# Equal magnetization, unequal exchange field

In 1907 Pierre Weiss explained ferromagnetism with a "molecular field" proportional to the magnetization. Many readers take from this that the magnetization alone fixes the field, whatever the electron density. For a uniform electron gas, it does not.

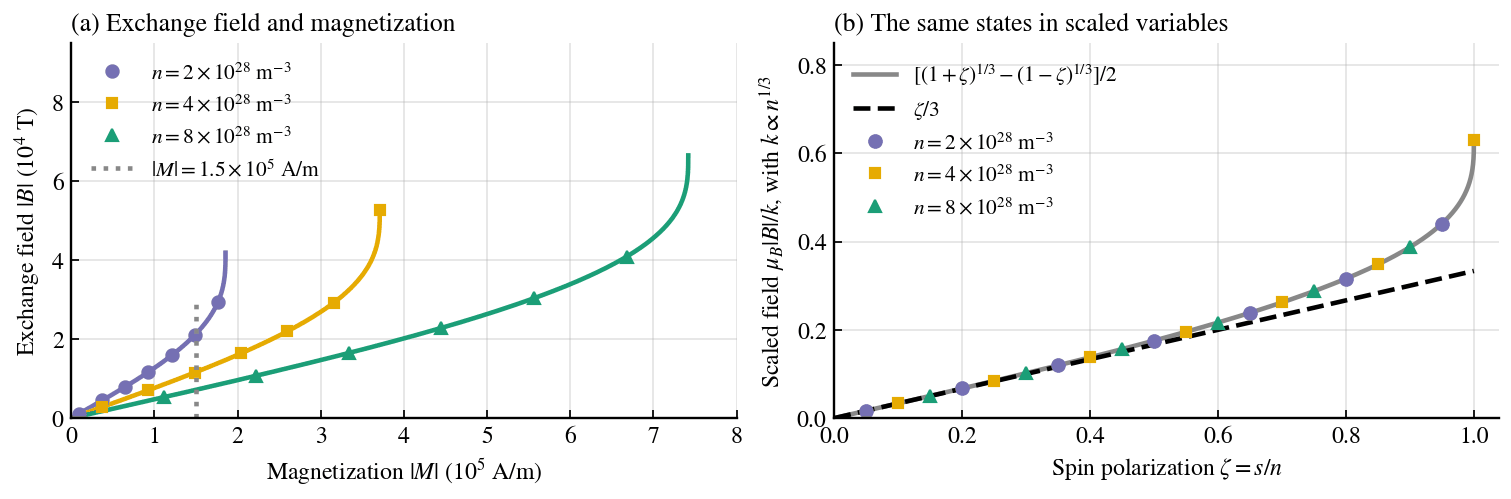

The curves show the exchange field $B$ of a gas whose spin polarization is imposed; at these densities a real electron gas would not magnetize by itself. Follow the dotted line in panel (a) upward and note the order in which it meets the three densities $n$. Then compare its highest and lowest crossings: the fields differ by a factor of about three, at the same magnetization $M$.

## Where the factor comes from

What counts is the spin polarization $\zeta = |M|/(\mu_B n)$, with $\mu_B$ the Bohr magneton: the surplus of one spin direction over the other, divided by the total number of electrons. A thin gas needs a larger $\zeta$ to reach the same $M$. The energy scale $k$ of exchange does fall with dilution, but only as $n^{1/3}$. For small $\zeta$, therefore,

$$|B| \approx \frac{k\zeta}{3\mu_B} \propto \frac{|M|}{n^{2/3}}.$$

Between the outer curves the density changes fourfold, which gives $4^{2/3} \approx 2.5$. Panel (b) supplies the rest. On the dotted line the green gas has $\zeta \approx 0.2$, where the grey curve and the dashed line coincide. The blue gas has $\zeta \approx 0.8$, where the grey curve is higher by nearly a fifth. Together: $2.5 \times 1.2 = 3.0$.

## Why programs care

In a molecule or magnet, the density changes strongly from the nuclei to the outer regions. A program using the local spin-density approximation therefore computes the field afresh at each point, from both $n$ and $M$; one Weiss constant could not serve everywhere. It also adds electron correlation, omitted here, which weakens the field at small polarization.